Dipole response of interacting electrons in a parabolic potential

Premises. N nonrelativistic electrons of mass m and charge −e (e > 0) have, in SI units, the Hamiltonian

H₀ = Σᵢ [pᵢ²/(2m) + ½mω₀²rᵢ²] + Σ_(i<j) u(rᵢ − rⱼ).

The parabola extends over all space. The pair interaction u is even and independent of spin, and its form and strength are free as long as H₀ has a normalisable ground state |0⟩, of energy E₀. The eigenstates |k⟩ have excitation energies Δₖ = Eₖ − E₀. A classical, spatially uniform electric field F(t) adds −d·F to H₀, where d = −eΣᵢrᵢ is the dipole operator. There is no damping.

Problem 1. Separate the centre of mass, and show that the electric field acts on it alone.

Solution. Define

R = (X, Y, Z) = (1/N)Σᵢrᵢ,  P = Σᵢpᵢ,  M = Nm,
sᵢ = rᵢ − R,  qᵢ = pᵢ − P/N.

On the cross terms. Since Σᵢsᵢ = 0 and Σᵢqᵢ = 0, they drop out of the squares:

Σᵢrᵢ² = NR² + Σᵢsᵢ²,  Σᵢpᵢ² = P²/N + Σᵢqᵢ².

The interaction contains rᵢ − rⱼ = sᵢ − sⱼ and is free of R. Hence H₀ = H_cm + H_int, with

H_cm = P²/(2M) + ½Mω₀²R²,
H_int = Σᵢ [qᵢ²/(2m) + ½mω₀²sᵢ²] + Σ_(i<j) u(sᵢ − sⱼ).

On the word "separate". The two parts must also commute. For components along the same axis,

[R, P] = iħ,  [R, qᵢ] = iħ/N − iħ/N = 0,  [sᵢ, P] = iħ − iħ = 0,

and components along different axes commute. Thus R and P are a canonical pair that commutes with all internal variables. The eigenstates can be chosen as products of an oscillator function of R and an internal function χ, which includes the spins.

On the Pauli principle. R is unchanged when two electrons are exchanged. Antisymmetry is therefore a condition on χ and puts no restriction on the oscillator quantum numbers.

Finally d = −NeR. The field couples to an oscillator of mass Nm and charge −Ne, and it leaves χ unchanged, even if the internal ground level is degenerate.

Problem 2. Define the oscillator strengths for polarisation along z by

fₖ = 2mΔₖ|⟨k|d_z|0⟩|²/(ħ²e²).

Find their sum, the share of each transition and the linear polarizability.

Solution. On the total. The potential terms commute with d_z, so

[H₀, d_z] = iħeP_z/m,  [d_z, [H₀, d_z]] = Ne²ħ²/m.

Inserting a complete set of states turns the ground-state average of the double commutator into 2ΣₖΔₖ|⟨k|d_z|0⟩|². This gives the Thomas–Reiche–Kuhn (TRK) sum rule, Σₖfₖ = N. The shape of the potential has not entered.

On the shares. In terms of the ladder operators of the oscillator along z,

Z = ℓ(b + b†),  ℓ = √(ħ/(2Mω₀)).

So d_z connects |0⟩ to a single state |1⟩, which has one quantum along z and the same χ. Its excitation energy is ħω₀, and the size μ of the transition dipole follows from

μ² = (Neℓ)² = Ne²ħ/(2mω₀).

Then f₁ = 2mω₀μ²/(ħe²) = N: one transition exhausts the sum. The x and y polarisations each reach their own partner state at the same energy.

First-order perturbation theory, away from resonance, now gives

α(ω) = (e²/m) Σₖ fₖ/(Δₖ²/ħ² − ω²) = Ne²/[m(ω₀² − ω²)].  (1)

In atomic units this is N/(ω₀² − ω²). The interaction shapes the spectrum of H_int, but none of those excitations appears in (1).

Problem 3. Solve the time-dependent Schrödinger equation for a field F(t) of any strength along z, starting from the ground state Ψ₀. Deduce the dipole hyperpolarizabilities.

Solution. The Hamiltonian is H₀ + NeF(t)Z. Try the ground state with all electrons shifted by ξ(t) along z and given the matching momentum (primes are time derivatives):

Ψ = exp{i[Mξ′Z + θ(t) − E₀t]/ħ} Ψ₀(Z − ξ).

The internal arguments are not written, because a common shift leaves them unchanged.

On the substitution. Moving the exponential to the left replaces P_z by P_z + Mξ′. Also Z² = (Z − ξ)² + 2ξZ − ξ². With the exponential removed, the two sides of the Schrödinger equation are the following operators acting on Ψ₀(Z − ξ):

from iħ∂Ψ/∂t:  E₀ + ξ′P_z − Mξ″Z − θ′,
from the Hamiltonian:  E₀ + ξ′P_z + (Mω₀²ξ + NeF)Z + ½Mξ′² − ½Mω₀²ξ².

They agree if

ξ″ + ω₀²ξ = −eF/m,  θ′ = ½M(ω₀²ξ² − ξ′²).

The electron density therefore moves rigidly along the path of a classical driven oscillator. With ξ = ξ′ = 0 before the field is applied,

ξ(t) = −[e/(mω₀)] ∫ sin[ω₀(t − τ)] F(τ) dτ,

where τ runs from −∞ to t.

On "all orders". Since ⟨Z⟩ = 0 in Ψ₀, the induced dipole is ⟨d_z⟩ = −Neξ(t). No expansion in F was made, and the result is linear in F. For a field of frequency ω ≠ ω₀ switched on adiabatically, it reproduces (1), which is thus exact for this Hamiltonian at any amplitude. Fields along x and y drive their own oscillators independently. All dipole hyperpolarizabilities vanish, for every combination of frequencies and polarisations.

Problem 4. A single transition carries the whole TRK sum. Does it follow that the two states |0⟩ and |1⟩ suffice for the nonlinear response? Examine the static energy

E(F) = E₀ − αF²/2 − βF³/6 − γF⁴/24 − …

Solution. Inversion of R reverses d and leaves H₀ unchanged, so E(F) is even and β = 0. The vanishing of γ needs a cancellation.

On the fourth order. For a perturbation W = −d_zF with W₀₀ = 0, Rayleigh–Schrödinger theory gives

E⁽⁴⁾ = −Σ W₀ⱼWⱼₖWₖₗWₗ₀/(ΔⱼΔₖΔₗ) + (Σ |W₀ₖ|²/Δₖ)(Σ |W₀ₖ|²/Δₖ²),

where the sums run over excited oscillator states. The second term is μ⁴F⁴/(ħω₀)³. The first contains the single path 0 → 1 → 2 → 1 → 0. The dipole between one and two quanta has size μ√2, so this path contributes

−2μ⁴F⁴/(ħω₀ · 2ħω₀ · ħω₀) = −μ⁴F⁴/(ħω₀)³.

The two terms cancel. Keeping just two states would drop the path and leave the false value γ = −24μ⁴/(ħω₀)³. The answer is no: the state |2⟩ has no oscillator strength from the ground state, yet it is needed to make γ zero.

Problem 5. Add a static, uniform magnetic field B > 0 along z. Find the poles of the polarizability and their strengths.

Solution. Take the vector potential A = (B/2)(−y, x, 0) and put ω_c = eB/m. For each electron,

(p + eA)²/(2m) = p²/(2m) + (ω_c/2)(xp_y − yp_x) + (mω_c²/8)(x² + y²).

On why the separation survives. The last term is again a sum of squares. The angular momentum splits in the same way:

Σᵢ rᵢ × pᵢ = R × P + Σᵢ sᵢ × qᵢ.

The spin Zeeman term belongs to H_int. With ω_⊥ = √(ω₀² + ω_c²/4), the motion of the centre of mass across the field is governed by

H_⊥ = (P_x² + P_y²)/(2M) + ½Mω_⊥²(X² + Y²) + (ω_c/2)(XP_y − YP_x).

The motion along z is unchanged, so α_zz keeps the form (1) and its pole at ω₀.

On the sense of rotation. Add the electric field and eliminate the momenta from the Heisenberg equations:

X″ = −ω₀²X − ω_cY′ − eF_x/m,
Y″ = −ω₀²Y + ω_cX′ − eF_y/m.

For ζ = ⟨X⟩ + i⟨Y⟩ these combine into

ζ″ − iω_cζ′ + ω₀²ζ = −(e/m)(F_x + iF_y).

Let F_x + iF_y = F₀exp(±iωt) with ω > 0. The upper sign is a field turning anticlockwise as seen from the positive z axis. The dipole −Neζ is α_± times the field, with

α_±(ω) = Ne²/[m(ω₀² − ω² ± ω_cω)].

The positive-frequency pole of α_± lies at

ω_± = √(ω₀² + ω_c²/4) ± ω_c/2.  (2)

Thus ω₊ − ω₋ = ω_c, ω₊ + ω₋ = 2ω_⊥ and ω₊ω₋ = ω₀².

The plot below shows the two poles (2) and the unshifted pole of α_zz against ω_c at fixed ω₀, all in units of ω₀; the curves hold for any N and any interaction u. In a weak field the transverse line splits almost symmetrically about ω₀. For ω_c ≫ ω₀ the upper branch approaches the cyclotron frequency ω_c, also drawn, while the lower branch falls towards zero as ω₀²/ω_c.

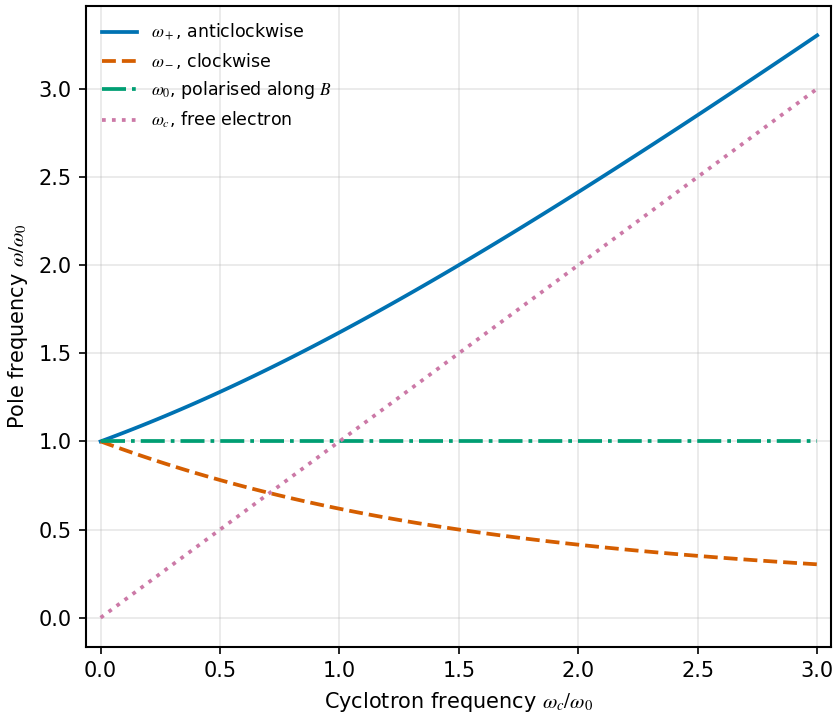

On the strengths. A field along x is an equal mixture of the two rotations, so α_xx = (α₊ + α₋)/2. The bracket in the denominator of α_± factors as (ω_± − ω)(ω_∓ + ω), and partial fractions give

α_xx(ω) = (e²/m)[f₊/(ω₊² − ω²) + f₋/(ω₋² − ω²)],  f_± = Nω_±/(2ω_⊥).  (3)

The two lines share the TRK sum, f₊ + f₋ = N. The static value Ne²/(mω₀²) is independent of B. The equations of motion remain linear, so the dipole hyperpolarizabilities still vanish.

Problem 6. A neutral jellium cluster consists of N electrons with Coulomb repulsion and a fixed sphere of radius a with uniform charge +Ne. Find ω₀ from the potential in its interior. Then find what the sum rules give when the exterior potential is kept.

Solution. Write a = r_sN^(1/3), which defines the Wigner–Seitz radius r_s. The background has charge density en, with n = 3/(4πr_s³). By Gauss's law its field is enr/(3ε₀) inside and Ne/(4πε₀r²) outside. Integrating inward from infinity gives the potential energy of an electron:

V(r) = −Ne²(3a² − r²)/(8πε₀a³) for r ≤ a,
V(r) = −Ne²/(4πε₀r) for r ≥ a.

On which potential to use. V is the bare potential of the background. The repulsion between electrons is already in u, and adding their mean field to V would count it twice.

The interior is a constant plus a parabola whose frequency we call ω_M:

ω_M² = Ne²/(4πε₀ma³) = ω_p²/3,  ω_p² = ne²/(ε₀m).  (4)

Define the parabolic model by continuing this parabola to all r. Problems 1 to 5 then apply with ω₀ = ω_M, and (1) becomes

α(ω) = 4πε₀a³ ω_M²/(ω_M² − ω²).  (5)

On the name. A classical sphere in vacuum, in a uniform field, has polarizability 4πε₀a³(ε − 1)/(ε + 2). Inserting the undamped Drude function ε = 1 − ω_p²/ω² gives (5) again. So ω_M is the Mie frequency, at which ε = −2.

On the exterior. Let H contain the full V, and assume a bound, nondegenerate ground state. Sums over k now include the continuum. The first commutator of Problem 2 gives Δₖ⟨k|d_z|0⟩ = (iħe/m)⟨k|P_z|0⟩. The interaction commutes with P_z, so

ΣₖfₖΔₖ² = ⟨[P_z, [H, P_z]]⟩/m = (ħ²/m)⟨Σᵢ ∂²V(rᵢ)/∂zᵢ²⟩.

Now ∇²V equals 3mω_M² inside and zero outside, with no surface term because V and its slope are continuous. Let gₖ be the oscillator strength averaged over the three polarisations, and N_in the mean number of electrons inside the sphere. Then ΣₖgₖΔₖ² = ħ²ω_M²N_in and Σₖgₖ = N. The strength-weighted root-mean-square frequency is therefore

ω_rms = ω_M √(N_in/N).  (6)

The Cauchy–Schwarz inequality, N² ≤ (Σₖgₖ/Δₖ²)(ΣₖgₖΔₖ²), bounds the direction-averaged static polarizability:

α_av(0) ≥ 4πε₀a³ N/N_in.  (7)

Electrons outside the sphere thus lower ω_rms below ω_M and raise α_av(0) above the parabolic value.

Problem 7. Model a Na cluster as jellium with N = 20 electrons, the free-electron mass and an assumed r_s = 4 a₀, where a₀ is the Bohr radius. In the parabolic model find the resonance, the static polarizability, the displacement in a static field of 10⁸ V/m and the lines at B = 10 T. Then apply (6) and (7) to the full potential, with an assumed fraction 0.1 of the electrons outside the sphere.

Solution. All values are those of the model. The radius is a = 0.575 nm. In (4), N cancels against a³ = Nr_s³, so the frequency is independent of cluster size. With the Hartree energy E_h,

ħω_M = E_h (a₀/r_s)^(3/2) = 3.40 eV,

which corresponds to a vacuum wavelength of 365 nm. For each polarisation this line carries the whole oscillator strength, f = 20, with a transition dipole μ = 22.7 D.

The static polarizability volume is α(0)/(4πε₀) = a³ = 0.190 nm³. The static field shifts the electron cloud rigidly, against the field, by eF/(mω_M²) = 6.59 × 10⁻⁴ nm, and the induced dipole has no nonlinear part.

In the magnetic field, (2) splits the transverse line by ħω_c = 1.16 meV. By (3) the strengths are f₊ = 10.0017 and f₋ = 9.9983. The line polarised along B stays at ω_M.

With the full potential and the assumed outside fraction, (6) gives ħω_rms = 3.23 eV, and (7) gives a polarizability volume of at least 0.211 nm³. In the parabolic model, at zero magnetic field, the entire dipole strength lies at the Mie energy of 3.40 eV.